Absorption–emission asymmetry of a Herzberg–Teller band

Model and conventions

A molecule has three electronic states: the ground state g, a dark excited state k, and a bright excited state n that lies a gap D above k. The states are real, orthonormal and diabatic, which here means independent of the nuclear coordinate. One vibration, with dimensionless coordinate Q, has the same frequency ω and the same equilibrium position in all three. Write w = ħω, assume D > w, and abbreviate

D₊ = D + w,  D₋ = D − w.

With ladder operators b and b†,

Q = (b + b†)/√2,  ∂/∂Q = (b − b†)/√2,

and the kinetic energy is T = −(w/2)∂²/∂Q². The symbol |k,m⟩ stands for state k with m quanta, in the oscillator function χₘ(Q). Energies are counted from the uncoupled level |k,0⟩. The level |g,0⟩ lies lower by G, taken large enough that the ground-state levels used below lie beneath the excited ones. The Hamiltonian is

H = w b†b − G|g⟩⟨g| + D|n⟩⟨n| + V,
V = λQ(|k⟩⟨n| + |n⟩⟨k|) = v(b + b†)(|k⟩⟨n| + |n⟩⟨k|),  (1)

where v = λ/√2 > 0. The dipole operator is μ(|g⟩⟨n| + |n⟩⟨g|), with μ real and constant.

The amplitude A of a line is the dipole matrix element between its two levels. Its strength is A², which contains no population factor and no power of the photon frequency. In a line label the first index counts the quanta in k and the second those in g. The 1–0 absorption starts from |g,0⟩ and has amplitude A₁₀. The 0–1 emission ends on |g,1⟩ and has amplitude A₀₁. The goal is the strength ratio R = (A₁₀/A₀₁)².

Stop and predict: can the coupling give any strength to the 0–0 line?

Problem 1. Find the lines that borrow strength

Sort the excited basis states into sets that H does not connect. Express A₁₀ and A₀₁ through coefficients of the eigenstates.

Solution. The operator V exchanges k and n and changes the number of quanta by one. The excited basis states therefore form two chains:

first chain: |k,0⟩, |n,1⟩, |k,2⟩, |n,3⟩, …
second chain: |n,0⟩, |k,1⟩, |n,2⟩, |k,3⟩, …

Neighbours with m − 1 and m quanta are joined by the element v√m, and no element joins the chains. Let Ψ₀ and Ψ₁ be the normalised eigenstates that turn into +|k,0⟩ and +|k,1⟩ as v → 0. Then Ψ₀ belongs to the first chain and Ψ₁ to the second.

The dipole operator turns |g,m⟩ into μ|n,m⟩. An amplitude is thus μ times the coefficient of the bright basis state that has as many quanta as the ground-state level:

A₁₀ = μ⟨n,0|Ψ₁⟩,  A₀₁ = μ⟨n,1|Ψ₀⟩.  (2)

The first chain lacks |n,0⟩, so the 0–0 amplitude vanishes at every v.

Stop and predict: if the electrons follow the nuclei adiabatically, the transition dipole becomes a function of Q. Can its linear term tell the creation of a quantum in k from the creation of one in g?

Problem 2. Obtain the adiabatic Herzberg–Teller amplitudes

Diagonalise the electronic problem at fixed Q and find both amplitudes to first order in v.

Solution. Apart from the common oscillator potential, the electronic matrix has diagonal elements 0 and D and off-diagonal element λQ. Introduce the rotated states

|K⟩ = cos θ |k⟩ − sin θ |n⟩,
|N⟩ = sin θ |k⟩ + cos θ |n⟩.

The element between them is λQ cos 2θ − (D/2) sin 2θ. It vanishes for tan 2θ = 2λQ/D, and the branch with θ = 0 at Q = 0 has θ = λQ/D to first order. The eigenvalue belonging to K is

D/2 − √(D²/4 + λ²Q²) = −λ²Q²/D + …

This change of the potential is of second order in λ, so the vibrational functions remain χₘ at first order. The transition dipole from g to K is −μ sin θ = −μλQ/D to the same order.

The adiabatic approximation takes the excited levels to be the products |K⟩χₘ. Since ⟨χ₁|Q|χ₀⟩ = ⟨χ₀|Q|χ₁⟩ = 1/√2,

A₁₀ = A₀₁ = −μv/D  (adiabatic, first order).  (3)

The two lines have equal strength, and R = 1.

Stop and predict: the denominator in (3) is a purely electronic gap. What takes its place when the mixing is between whole vibronic levels? Locate |k,1⟩ and |n,0⟩ on an energy scale before reading on.

Problem 3. Obtain the absorption amplitude without the adiabatic approximation

Treat V as a perturbation of the diabatic levels and find A₁₀ to first order.

Solution. In first-order non-degenerate perturbation theory, a basis state is admixed with a coefficient equal to the coupling element divided by the energy of the starting level minus the energy of the admixed level.

The starting level |k,1⟩ has energy w. Its neighbour |n,0⟩ has energy D and element v. Its neighbour |n,2⟩ has energy D + 2w and element √2 v. Hence

Ψ₁ = |k,1⟩ − (v/D₋)|n,0⟩ − (√2 v/D₊)|n,2⟩ + …  (4)

By (2), the coefficient of |n,0⟩ sets the amplitude:

A₁₀ = −μv/(D − w).  (5)

The dark level carries the quantum and the lending bright level carries none. The vibration has narrowed the gap by w, and the amplitude exceeds (3) in magnitude.

Stop and predict: in the 0–1 emission, which of the two mixed levels carries the quantum, and which way does the gap move?

Problem 4. Obtain the emission amplitude

Find A₀₁ to first order by the same method.

Solution. The level |k,0⟩ has energy 0 and stands at the end of its chain. Its single neighbour |n,1⟩ has energy D + w and element v, so

Ψ₀ = |k,0⟩ − (v/D₊)|n,1⟩ + …

Equation (2) gives

A₀₁ = −μv/(D + w).  (6)

Now the lending level carries the quantum. The gap has widened by w, and the amplitude is smaller in magnitude than (3).

Stop and predict: for a large gap the strength ratio has the form 1 + (a whole number) × w/D. Count the factors of two and name that number.

Problem 5. Form the strength ratio

Find the lowest-order ratio R₀ and its large-gap form. Solve for D in terms of R₀, and reconcile R₀ ≠ 1 with a Hermitian dipole operator.

Solution. The factor μv cancels between (5) and (6):

R₀ = [(D + ħω)/(D − ħω)]².  (7)

Put x = w/D, so that 0 < x < 1. Since (1 + x)² = (1 − x)² + 4x,

R₀ = 1 + 4x/(1 − x)² = 1 + 4x + 8x² + …  (8)

The large-gap form is therefore R₀ ≈ 1 + 4ħω/D. One factor of two comes from the opposite shifts of the two denominators, and the other from squaring. By (8), the linear term is the fraction (1 − x)² of the whole excess R₀ − 1. For D = 4w, for example, (7) gives 2.78, while the linear form gives 2.

The square root of (7) is D₊/D₋. Solving for the gap gives

D = w(√R₀ + 1)/(√R₀ − 1),

which requires neither μ nor v.

Hermiticity makes the strength of a transition equal to that of its reverse between the same two levels. The reverse of the 0–1 emission is the absorption from the vibrationally excited level |g,1⟩ to Ψ₀, and it has the amplitude (6). The 1–0 absorption joins a different pair, |g,0⟩ and Ψ₁, so Hermiticity does not equate it with the emission.

Stop and predict: a change of basis cannot alter an amplitude, yet (3) differs from (5) and (6) at the same order in v. Which operator was left out in Problem 2?

Problem 6. Recover the missing term in the adiabatic basis

Let T act on the Q-dependence of |K⟩, and show that the resulting coupling turns (3) into (5) and (6).

Solution. With primes for derivatives with respect to Q, the rotated states obey |K⟩′ = −θ′|N⟩ and |N⟩′ = θ′|K⟩. For a vibrational function χ, the component of the second derivative of |K⟩χ along |N⟩ is −2θ′χ′ − θ″χ. Multiplication by −w/2 gives the non-adiabatic coupling

wθ′χ′ + (w/2)θ″χ.

To first order θ′ = λ/D and θ″ = 0. The coupling operator is then (wλ/D)∂/∂Q = (wv/D)(b − b†), with elements

⟨N,0|T|K,1⟩ = +wv/D,  ⟨N,1|T|K,0⟩ = −wv/D.  (9)

The energy denominators are −D₋ for the first element and −D₊ for the second. The transition dipole from g to N is μ cos θ, which equals μ at this order. Adding these admixtures to (3) gives

A₁₀ = −μv/D − μvw/(D D₋) = −μv/D₋,
A₀₁ = −μv/D + μvw/(D D₊) = −μv/D₊.

Both agree with the diabatic calculation. The matrix of Q is symmetric, whereas that of ∂/∂Q is antisymmetric. The non-adiabatic amplitude therefore adds to the Herzberg–Teller amplitude in absorption and subtracts from it in emission. For a large gap the two strengths change by the relative amounts +2w/D and −2w/D.

Stop and predict: is v ≪ D enough to make 1 + 4w/D the leading behaviour? Look at the distance between |k,0⟩ and |k,2⟩ in the first chain.

Problem 7. Find how weak the coupling must be

Carry both amplitudes to third order in v, and find the correction of order v² to R.

Solution. Write Ψ₀ = a₀|k,0⟩ + a₁|n,1⟩ + a₂|k,2⟩ + a₃|n,3⟩ + …, with energy E. The first three rows of the Schrödinger equation are

−E a₀ + v a₁ = 0,
(D₊ − E)a₁ + v a₀ + √2 v a₂ = 0,
(2w − E)a₂ + √2 v a₁ + √3 v a₃ = 0.

Insert the first-order value a₁ = −v a₀/D₊ in the first and third rows, noting that a₃ is of third order. Through second order this gives E = −v²/D₊ and a₂ = v²a₀/(√2 wD₊). Normalisation gives a₀ = 1 − v²/(2D₊²). The second row now yields

a₁ = −v a₀[1 + v²/(wD₊)]/(D₊ + v²/D₊),

and expansion gives

A₀₁ = −(μv/D₊)[1 + v²/(wD₊) − 3v²/(2D₊²)].  (10)

For Ψ₁ call the coefficients of |n,0⟩ and |k,1⟩ c₀ and c₁, and the energy w + δ. The two admixtures in (4) give, through second order,

δ = −v²/D₋ − 2v²/D₊,
c₁ = 1 − v²/(2D₋²) − v²/D₊².

The row of |n,0⟩ reads (D₋ − δ)c₀ + v c₁ = 0. Therefore

A₁₀ = −(μv/D₋)[1 − 3v²/(2D₋²) − 2v²/(D₊D₋) − v²/D₊²].  (11)

Divide (11) by (10) and square. Through order v²,

R = R₀(1 − κv²),
κ = 2/(wD₊) + 3/D₋² + 4/(D₊D₋) − 1/D₊².  (12)

The corrections in (10) and (11) are small when v² ≪ D₋² and v² ≪ wD₊. These are the conditions for (5), (6) and (7).

For a large gap the excess R₀ − 1 is itself small, so the correction has to be compared with that excess. Keeping the terms of first order in 1/D in (12) gives

R ≈ 1 + 4w/D − 2v²/(wD).  (13)

The term 4w/D dominates the asymmetry when v² ≪ 2w². This condition compares the coupling with the vibrational quantum, and enlarging the gap does not relax it.

Stop and predict: is the last term of (13) a further non-adiabatic effect, or is it contained in the adiabatic potential of Problem 2?

Problem 8. Identify the competing term

Keep the adiabatic approximation and the linear transition dipole, but include the term −λ²Q²/D in the potential of K. Find R, assuming 4v² < wD.

Solution. The potential becomes

(w/2)Q² − λ²Q²/D = (w/2)s²Q²,  s = √(1 − 4v²/(wD)).

The frequency in K is sω, and the vibrational functions are φₘ(Q) = s^(1/4) χₘ(√s Q). The lowest functions of the two oscillators satisfy

Qχ₀ = χ₁/√2,  Qφ₀ = φ₁/√(2s).

The absorption amplitude is proportional to ⟨φ₁|Q|χ₀⟩ = ⟨φ₁|χ₁⟩/√2. The emission amplitude is proportional to ⟨χ₁|Q|φ₀⟩ = ⟨χ₁|φ₁⟩/√(2s), with the same prefactor −μλ/D. The overlap cancels in the ratio, leaving

R = s = 1 − 2v²/(wD) + …

This reproduces the last term of (13), which is thus an adiabatic effect of the lowered frequency. It favours emission, whereas the non-adiabatic term favours absorption. In (13) the two cancel at v = √2 w.

Stop and predict: if the bright state and the vibration are both doubly degenerate, does the ratio (7) acquire a factor of two?

Problem 9. Build a model of benzene

Define the model by the point group D6h, a ground state of symmetry A1g, a dark state k of symmetry B2u, and a bright pair nx, ny of symmetry E1u a gap D above k. Find the symmetry of the coupling vibration. Then find R for a model with one such vibration and no coupling other than the linear one between k and the bright pair.

Solution. In D6h the dipole components x and y transform as E1u, and z as A2u. From A1g the pair is therefore allowed and B2u is forbidden. A linear coupling between them requires a vibration of symmetry B2u ⊗ E1u. On the classes E, 2C₆, 2C₃, C₂, 3C₂′, 3C₂″ the characters are

B2u: 1, −1, 1, −1, −1, 1
E1u: 2, 1, −1, −2, 0, 0
product: 2, −1, −1, 2, 0, 0.

The product is even under inversion, so it is E2g and the vibration is doubly degenerate. Choose its components Qx and Qy to transform like the products of k with nx and with ny. The invariant coupling is

V = λQx(|k⟩⟨nx| + |nx⟩⟨k|) + λQy(|k⟩⟨ny| + |ny⟩⟨k|).

The states nx and ny carry transition dipoles μ along x and y. Label the levels by the quanta in Qx and Qy, as in |k,1,0⟩, and sum strengths over polarisations and degenerate final levels.

In absorption, |k,1,0⟩ borrows from |nx,0,0⟩ and |k,0,1⟩ from |ny,0,0⟩, each across D₋. In emission, |k,0,0⟩ borrows from |nx,1,0⟩ and |ny,0,1⟩, each across D₊. The summed strengths are 2μ²v²/D₋² and 2μ²v²/D₊². The factor 2 cancels, and (7) holds unchanged.

At the next order, two changes enter the calculation of Problem 7. First, |k,0,0⟩ has two neighbours, which doubles its energy shift and its normalisation correction. The row of |nx,1,0⟩ still contains just two dark levels, |k,0,0⟩ and |k,2,0⟩, so the term in 1/(wD₊) stays as it was. The bracket in (10) becomes

1 + v²/(wD₊) − 3v²/D₊².

Second, |k,1,0⟩ gains the neighbour |ny,1,1⟩, with element v and gap D₊. The squared elements at that gap now sum to 3v² in place of 2v², and the bracket in (11) becomes

1 − 3v²/(2D₋²) − 3v²/(D₊D₋) − 3v²/(2D₊²).

The squared ratio, through order v², is

R = R₀(1 − κ₂v²),
κ₂ = 2/(wD₊) + 3/D₋² + 6/(D₊D₋) − 3/D₊².  (14)

The leading term of κ₂ equals that of κ, so the large-gap form (13) also carries over.

Stop and predict: for a gap of some thirty vibrational quanta, estimate the excess of absorption over emission. Will it survive a coupling larger than the quantum?

Problem 10. Evaluate the B2u–E1u model in the large-gap limit

Take the assumed model parameters D = 2 eV, ħω = 65 meV and v = 20 meV. Find the borrowed strengths and their ratio. Repeat the ratio for the assumed couplings v = 50 meV and v = 100 meV. All results belong to this model and are not measured properties of benzene.

Solution. The gap is 30.8 quanta, so x = 0.0325. The two vibronic gaps are D₋ = 1.935 eV and D₊ = 2.065 eV. As fractions of the uncoupled bright strength 2μ², the lowest-order strengths for v = 20 meV are

adiabatic, either line: v²/D² = 1.00 × 10⁻⁴
1–0 absorption: v²/D₋² = 1.07 × 10⁻⁴
0–1 emission: v²/D₊² = 9.38 × 10⁻⁵.

The non-adiabatic term raises the absorption by 6.8 percent and lowers the emission by 6.2 percent. Equation (7) gives R₀ = 1.139, and the large-gap form 1 + 4ħω/D gives 1.130.

For the finite-coupling correction, (14) gives κ₂ = 16.5 eV⁻². The table compares (14) with a numerical diagonalisation of the Hamiltonian of Problem 9, in a basis with 0 to 7 quanta in each component of the vibration.

v in meV;  R from (14);  R by diagonalisation
20;  1.131;  1.131
50;  1.092;  1.091
100;  0.951;  0.941

At the weakest coupling the correction removes less than a tenth of the excess R₀ − 1. At the strongest it reverses the asymmetry. Equation (14) puts the reversal at v = √[(1 − 1/R₀)/κ₂] = 86 meV, and the large-gap estimate √2 w is 92 meV.

In the weak-coupling limit, v² ≪ 2(ħω)², the model's 1–0 absorption is stronger than its 0–1 emission by 13.9 percent. The large-gap term 4ħω/D accounts for 13.0 percent, while adiabatic theory in the same limit gives equal strengths.

The coupling v is varied in the plot of the absorption-to-emission ratio R, with D = 2 eV and ħω = 65 meV held fixed. The curve from (14) starts at R₀ = 1.139 and falls through equal strengths at v = 86 meV, staying close to the three points found by diagonalisation. The adiabatic result R = s of Problem 8 falls in much the same way but starts at 1, so it never favours absorption.

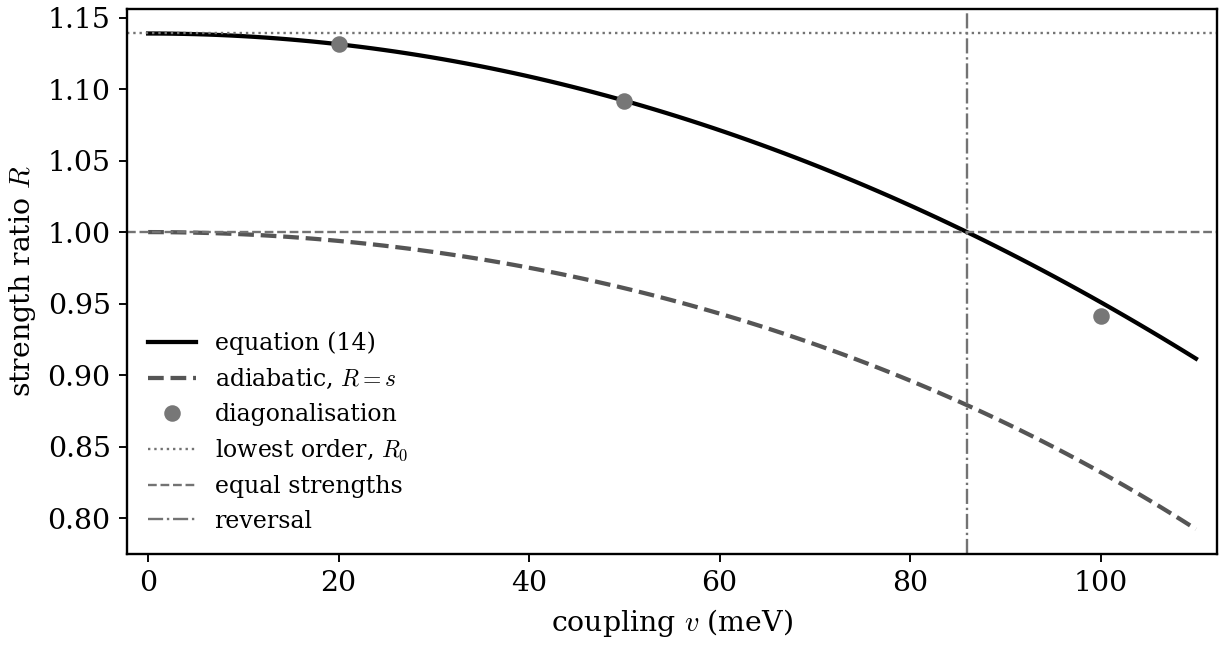

